\paragraph{Where the two-form comes from.}
Let $\psi(x)$ depend smoothly on real coordinates $x^i$ and not explicitly on time. Repeated indices are summed, $H(t)$ is Hermitian, and $\langle A\rangle=\langle\psi|A|\psi\rangle$ is not divided by the norm. With $E=\langle H\rangle$ the Lagrangian is
\begin{equation}
L=a_j\dot x^j-E,\qquad a_j=-\hbar\,\mathrm{Im}\langle\psi|\partial_j\psi\rangle .
\end{equation}
The Euler--Lagrange equations read
\begin{equation}\label{eq:ham}
\omega_{ij}\dot x^j=\partial_iE,\qquad
\omega_{ij}=\partial_ia_j-\partial_ja_i=-2\hbar\,\mathrm{Im}\langle\partial_i\psi|\partial_j\psi\rangle ,
\end{equation}
the second derivatives of $\psi$ having cancelled. Being an exterior derivative, $\omega$ is closed. Where it is also invertible it is symplectic, and (\ref{eq:ham}) are Hamilton's equations. The tangent space $T$ is the real span of the $\partial_i\psi$, and the manifold is called complex if $iT=T$. Invertibility then follows from $\omega(v,iv)=-2\hbar\langle v|v\rangle\neq0$ for nonzero $v\in T$.

\paragraph{Why the energy balance survives the approximation.}
Antisymmetry gives $\dot x^i\partial_iE=\omega_{ij}\dot x^i\dot x^j=0$. The explicit time dependence remains:
\begin{equation}\label{eq:power}
\frac{dE}{dt}=\Big\langle\frac{\partial H}{\partial t}\Big\rangle .
\end{equation}

\paragraph{What other conservation laws require.}
In terms of the residual $r=i\hbar\dot\psi-H\psi$, (\ref{eq:ham}) says $\mathrm{Re}\langle v|r\rangle=0$ for all $v\in T$. For a time-independent Hermitian $A$, inserting $\dot\psi=(H\psi+r)/i\hbar$ gives
\begin{equation}
\frac{d\langle A\rangle}{dt}=\frac{\langle[A,H]\rangle}{i\hbar}+\frac{2}{\hbar}\,\mathrm{Im}\langle A\psi|r\rangle .
\end{equation}
Since $\mathrm{Im}\langle A\psi|r\rangle=\mathrm{Re}\langle iA\psi|r\rangle$, the last term vanishes if $iA\psi\in T$. On a complex manifold, $\langle A\rangle$ is therefore conserved if $[A,H]=0$ and $A\psi\in T$ along the path. Taking $A=1$, the norm is conserved if $\psi\in T$.

\paragraph{Two configurations for H$^-$.}
Let $H=H_0-F(t)D$, with $H_0$ the nonrelativistic Hamiltonian for a fixed nucleus, $F$ a uniform electric field along $z$, and $D=-e(z_1+z_2)$, $e>0$. Take $\psi=c_0\Phi_0+c_1\Phi_1$ with complex amplitudes and fixed normalised configurations: $\Phi_0$ is $1s1s'\,{}^1S$ and $\Phi_1$ is $1s2p\,{}^1P$ with $M=0$. Their opposite parity makes them orthogonal, $H_0$ diagonal and $D$ off-diagonal. Energies are counted from $\langle\Phi_0|H_0|\Phi_0\rangle$. The unknown parameters are the gap $\Delta=\langle\Phi_1|H_0|\Phi_1\rangle$, taken to be positive, and $\mu=\langle\Phi_0|D|\Phi_1\rangle$, made positive by a choice of phase.

This manifold is complex and $\psi\in T$, so the norm stays at one and we may write
\begin{equation}
\psi=e^{i\chi}\big(\sqrt{1-p}\,\Phi_0+\sqrt p\,e^{-i\phi}\Phi_1\big).
\end{equation}
Parity also maps $\psi$ into $T$, so its mean $1-2p$ is conserved whenever $F=0$. From $a_j\dot x^j=\hbar p\dot\phi-\hbar\dot\chi$ we get $\omega_{p\phi}=\hbar$, and with $g=2\mu F$
\begin{equation}\label{eq:pphi}
E=\Delta\,p-g\sqrt{p(1-p)}\cos\phi,\qquad
\hbar\dot\phi=\partial_pE,\qquad \hbar\dot p=-\partial_\phi E .
\end{equation}

\paragraph{Where the work is done.}
Start in $\Phi_0$ and apply a constant field $F>0$ for $0<t<\tau$. The state is continuous across both jumps, because the amplitudes obey linear equations with bounded coefficients. By (\ref{eq:power}), switching on costs $-F\langle D\rangle=0$, and $E=0$ persists during the pulse. Switching off supplies the whole work, $W=F\langle D\rangle_\tau$, which equals $\Delta\,p(\tau)$ because $E=0$ just before.

Differentiating $\dot p$ in (\ref{eq:pphi}) at constant field gives
\begin{equation}
\hbar^2\ddot p=\tfrac12g^2+\Delta\,E-\varepsilon^2p,\qquad \varepsilon^2=\Delta^2+g^2 .
\end{equation}
This extends by continuity to $p=0$, where $\phi$ is undefined. With $E=0$ and $p(0)=\dot p(0)=0$,
\begin{equation}\label{eq:work}
W(\tau)=\frac{\Delta\,g^2}{\varepsilon^2}\sin^2\frac{\varepsilon\tau}{2\hbar}.
\end{equation}

\paragraph{The data.}
These readings are made for the exercise and carry independent standard errors. At $F=(2.00\pm0.02)$ V/nm the first maximum of $W(\tau)$ lies at $\tau_m=(1.31\pm0.01)$ fs and has height $W_m=(0.154\pm0.003)$ eV. At half that field its height is $W'=(0.042\pm0.002)$ eV. What are $\Delta$ and $\mu$?

\paragraph{The inversion has two branches.}
Equation (\ref{eq:work}) gives $\varepsilon=\pi\hbar/\tau_m=1.578$ eV. With $u=\Delta/\varepsilon$ and $w=W_m/\varepsilon=0.0976$,
\begin{equation}\label{eq:inv}
u(1-u^2)=w,\qquad \Delta=\varepsilon u,\qquad \mu=\frac{\varepsilon\sqrt{1-u^2}}{2F}.
\end{equation}
For $0<w<2/(3\sqrt3)$ the cubic has two roots in $(0,1)$, given by the triple-angle formula:
\begin{equation}
u_\pm=\frac{2}{\sqrt3}\cos\frac{\pi\mp\arccos(3\sqrt3\,w/2)}{3}.
\end{equation}
Here $u_+=0.947$ and $u_-=0.0985$, and both produce the same curve $W(\tau)$. Halving $g$ in (\ref{eq:work}) predicts $W'=W_m/(1+3u^2)$, which is 0.0417 eV for $u_+$ and 0.150 eV for $u_-$. The reading of $W'$, used just for this choice, selects $u_+$.

The plot below shows the height $\Delta\,g^2/\varepsilon^2$ of the first maximum against the field, with $\Delta$ and $\mu$ held at the values of each branch. Both curves pass through $W_m$ at $F=2.00$ V/nm, but for $u_-$ the height has almost saturated there at $\Delta=0.156$ eV, while for $u_+$, with $\Delta=1.495$ eV, it still grows nearly as $F^2$. Only the $u_+$ curve also meets the reading $W'$ at half the field.

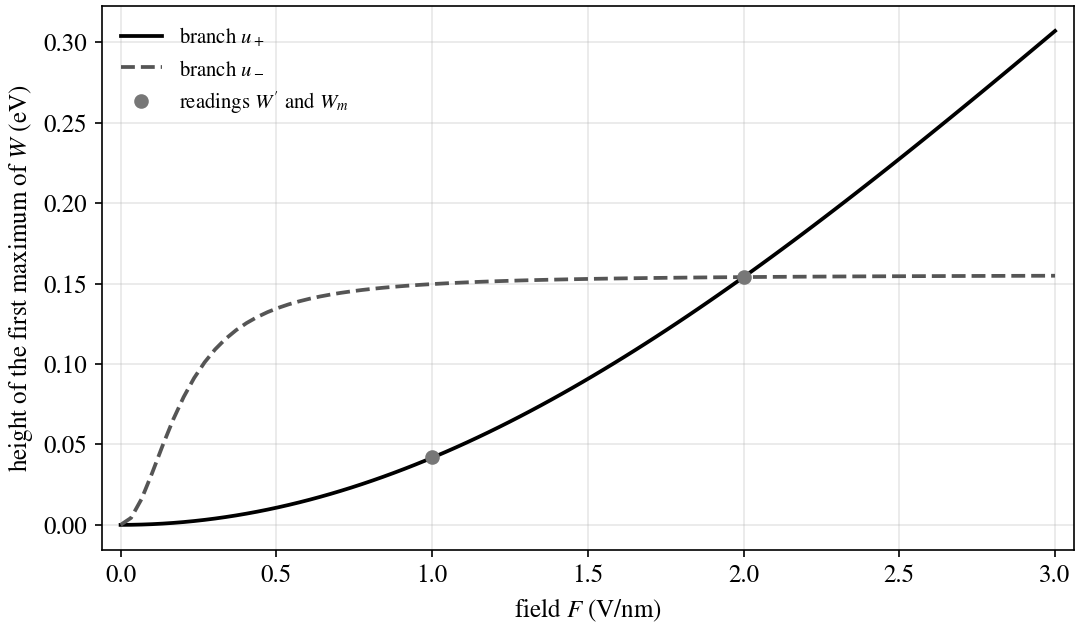

\paragraph{How the errors carry through.}
To first order, $\delta\ln\varepsilon=-\delta\ln\tau_m$ and $\delta\ln w=\delta\ln W_m+\delta\ln\tau_m$. The cubic gives $(1-3u^2)\,\delta u=\delta w$. With $\kappa=u^2/(3u^2-1)$ this becomes $\delta\ln u=(1-2\kappa)\,\delta\ln w$ and $\delta\ln\sqrt{1-u^2}=\kappa\,\delta\ln w$. Hence, from (\ref{eq:inv}),
\begin{equation}
\delta\ln\Delta=(1-2\kappa)\,\delta\ln W_m-2\kappa\,\delta\ln\tau_m ,
\end{equation}
\begin{equation}
\delta\ln\mu=\kappa\,\delta\ln W_m+(\kappa-1)\,\delta\ln\tau_m-\delta\ln F .
\end{equation}
The factor $\kappa$ diverges at $u^2=1/3$, where the branches merge; here $\kappa=0.530$. Independent contributions add in quadrature, so the parameters of the two-configuration model are
\begin{equation}
\Delta=(1.495\pm0.012)\ \mathrm{eV},\qquad
\mu=(2.393\pm0.035)\,ea_0 ,
\end{equation}
with $a_0$ the Bohr radius. The timing dominates the error of $\Delta$, and the field calibration does not enter it. With $s_W$ and $s_\tau$ the relative errors of $W_m$ and $\tau_m$, the shared data give
\begin{equation}
\mathrm{cov}(\ln\Delta,\ln\mu)=\kappa(1-2\kappa)s_W^2+2\kappa(1-\kappa)s_\tau^2 ,
\end{equation}
which corresponds to a correlation coefficient of 0.14.